\section{Dislocations of a triangular crystal: charge, limits and scaling}

\subsection*{Classification}

Let a medium break a symmetry group $G$ down to $H$, with a connected order parameter space $G/H$. A defect of dimension $d'$ in $d$ dimensions is enclosed by a sphere $S^p$, $p=d-d'-1$. The order parameter on this sphere extends continuously to its interior precisely when it can be deformed to a constant. For $p\ge1$ defects are therefore classified by
\begin{equation}
\pi_{d-d'-1}(G/H),
\end{equation}
with elements related by the action of $\pi_1$ identified; for $p=1$ this action is conjugation.

In three dimensions planar spins thus have vortex lines, $\pi_1(S^1)=\mathbb Z$. Heisenberg spins have no stable lines, $\pi_1(S^2)=0$, but have point defects, $\pi_2(S^2)=\mathbb Z$. Uniaxial nematics have one nontrivial class of lines, $\pi_1(\mathbb{RP}^2)=\mathbb Z_2$. For a biaxial nematic $G/H=SU(2)/Q_8$, and since $SU(2)$ is simply connected, $\pi_1$ is the quaternion group $Q_8$. Its conjugacy classes $\{1\}$, $\{-1\}$, $\{\pm\mathbf i\}$, $\{\pm\mathbf j\}$, $\{\pm\mathbf k\}$ label the lines, and their products give the fusion rules: $\{\pm\mathbf i\}$ and $\{\pm\mathbf j\}$ fuse to $\{\pm\mathbf k\}$, while two $\{\pm\mathbf i\}$ lines give $\{1\}$ or $\{-1\}$.

In a flat two-dimensional crystal of fixed orientation, the displacement $\mathbf u$ is defined modulo lattice vectors, so $G/H=T^2$. Point defects, the dislocations, are labelled by $\pi_1(T^2)=\mathbb Z\times\mathbb Z$. For a triangular lattice with primitive vectors of length $a$ at an angle $\pi/3$, a counterclockwise circuit gives the Burgers vector
\begin{equation}
\mathbf b=\oint d\mathbf u=m\mathbf a_1+n\mathbf a_2,\qquad b^2=Qa^2,\qquad Q=m^2+mn+n^2 .
\end{equation}
The group is abelian, and Burgers vectors add under fusion.

\subsection*{Dimensional analysis and energy}

Assume linear elasticity, which the lattice symmetry makes isotropic, with area modulus $K$ and shear modulus $\mu$, both energies per area. Young's modulus and Poisson's ratio are
\begin{equation}
Y=\frac{4}{K^{-1}+\mu^{-1}},\qquad \nu=\frac{K-\mu}{K+\mu}.
\end{equation}
Centre the dislocation in an annulus $r_c<r<R$ with traction-free edges. The energy is quadratic in $b$, so dimensions require $E=\mu b^2\,\Phi(R/r_c,K/\mu)$: rescaling both radii leaves it unchanged.

For $\mathbf b$ along $x$, the displacement
\begin{equation}
\begin{aligned}
u_x&=\frac{b}{2\pi}\Big[\theta+\frac{1+\nu}{4}\sin2\theta\Big],\\
u_y&=-\frac{b}{2\pi}\Big[\frac{1-\nu}{2}\ln\frac{r}{r_c}+\frac{1+\nu}{4}\cos2\theta\Big]
\end{aligned}
\end{equation}
has the required circulation. Hooke's law gives the equilibrium stresses
\begin{equation}
\sigma_{r\theta}=g\cos\theta,\qquad \sigma_{rr}=-g\sin\theta,\qquad \sigma_{\theta\theta}=-(2g+rg')\sin\theta,
\end{equation}
with $g(r)=Yb/4\pi r$. The Airy stress functions $r^3\sin\theta$ and $r^{-1}\sin\theta$ have single-valued displacements and add terms proportional to $r$ and $r^{-3}$ to $g$. Imposing $g(r_c)=g(R)=0$ gives
\begin{equation}
g=\frac{Yb}{4\pi}\Big[\frac1r-\frac{r+r_c^2R^2/r^3}{R^2+r_c^2}\Big].
\end{equation}
The energy is the work done in slipping the cut $\theta=0$ by $b$:
\begin{equation}\label{eq:disl-energy}
E=\frac b2\int_{r_c}^R g\,dr=QE_0\,(s-\tanh s),\qquad E_0=\frac{Ya^2}{8\pi},\qquad s=\ln\frac{R}{r_c}.
\end{equation}

\subsection*{Regimes}

\paragraph{Size.} Expanding Eq.~\eqref{eq:disl-energy},
\begin{equation}
\frac{E}{QE_0}=
\begin{cases}
\frac13s^3-\frac{2}{15}s^5+O(s^7), & s\ll1,\\[2pt]
s-1+2e^{-2s}+O(e^{-4s}), & s\gg1.
\end{cases}
\end{equation}
A thin ring of width $w=R-r_c$, with $a\ll w\ll r_c$, therefore holds its charge at the cost $E\simeq\frac13QE_0(w/r_c)^3(1-3w/2r_c)$, whereas in a large crystal the cost diverges logarithmically. The leading terms $s^3/3$ and $s$ cross at $s=\sqrt3$, or $R/r_c=5.65$.

The plot below shows $E/QE_0=s-\tanh s$ and these two leading terms against $s$ on logarithmic axes, where the slope of the full result falls from $3$ in a thin ring to $1$ in a large crystal. Both terms overestimate the energy, which at their crossing is only 0.46 times their common value. The large-crystal limit is approached slowly, with a relative correction close to $-1/s$.

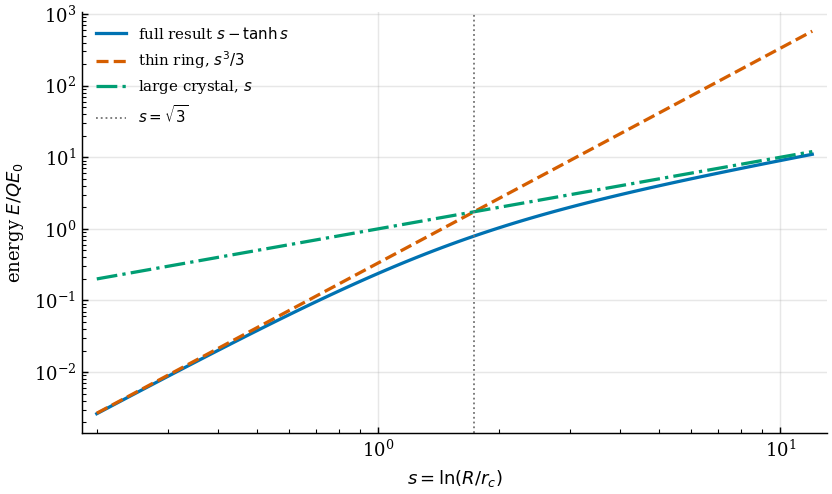

\paragraph{Moduli.} The moduli enter $E$ through
\begin{equation}
\frac{Y}{4}\simeq
\begin{cases}
\mu\,(1-\mu/K), & K\gg\mu,\\
K\,(1-K/\mu), & K\ll\mu.
\end{cases}
\end{equation}
The softer modulus sets the energy, which stays finite in an incompressible crystal. The crossover lies at $K=\mu$.

\paragraph{Charge.} Six elementary vectors have $Q=1$. Since $Q=(m-n)^2+3mn$ cannot equal $2$ modulo $3$, every other nonzero vector has $b\ge\sqrt3\,a$. It lies within an angle $\pi/6$ of an elementary vector $\mathbf e$, so
\begin{equation}
b^2-a^2-|\mathbf b-\mathbf e|^2=2(\mathbf b\cdot\mathbf e-a^2)\ge a^2 .
\end{equation}
For dislocations separated by a distance of order $R$, the terms proportional to $s$ add. Splitting off $\mathbf e$ thus gains at least $E_0s$ to leading order in large $s$: topology conserves the total charge, and energy divides it into elementary dislocations.

\paragraph{Temperature.} Treat dislocations of one elementary Burgers vector as an ideal gas at temperature $T$, with fixed moduli. Assign to each of $(R/r_c)^2$ positions the energy $E+E_c$, where $E_c$ is a core energy. Their mean number is $N=e^{-F/k_BT}$, with
\begin{equation}
F=E_0(s-\tanh s)+E_c-2k_BTs .
\end{equation}
For large $s$,
\begin{equation}
N\propto\Big(\frac{R}{r_c}\Big)^{2(1-T_0/T)},\qquad k_BT_0=\frac{E_0}{2}=\frac{Ya^2}{16\pi}.
\end{equation}
Below $T_0$ free dislocations vanish as $R\to\infty$; above it they proliferate, which is the Kosterlitz--Thouless criterion. For $T\gg T_0$ the exponent approaches the extensive value $2$, falling short by $2T_0/T$. At finite size the crossover $N=1$ lies at
\begin{equation}
\frac{T_1}{T_0}=1+\frac{E_c/E_0-\tanh s}{s},
\end{equation}
so the shift decays as $(E_c/E_0-1)/\ln(R/r_c)$.

\subsection*{Numbers for a model monolayer}

Take a model two-dimensional semiconductor channel, held flat, with the assumed parameters $a=r_c=0.3$~nm, $K=80$~N/m, $\mu=50$~N/m and $E_c=1$~eV. Then $Y=123$~N/m, $E_0=2.75$~eV and $k_BT_0=1.38$~eV. For $Q=1$:
\begin{center}
\begin{tabular}{ccccc}
\hline
$R$ (nm) & $s$ & $E$ (eV) & $E_0s$ (eV) & $T_1/T_0$\\
\hline
1 & 1.20 & 1.02 & 3.31 & 0.609\\
10 & 3.51 & 6.90 & 9.65 & 0.819\\
1000 & 8.11 & 19.6 & 22.3 & 0.922\\
\hline
\end{tabular}
\end{center}
The size crossover lies at $R=1.70$~nm, but the correction $-\tanh s$ falls to a tenth of the leading term at $s\simeq10$, or $R=6608$~nm. At $T=300$~K the model has $T_0/T=53.2$, and its equilibrium number of free dislocations decreases with size as a power of $R$ with exponent $-104$.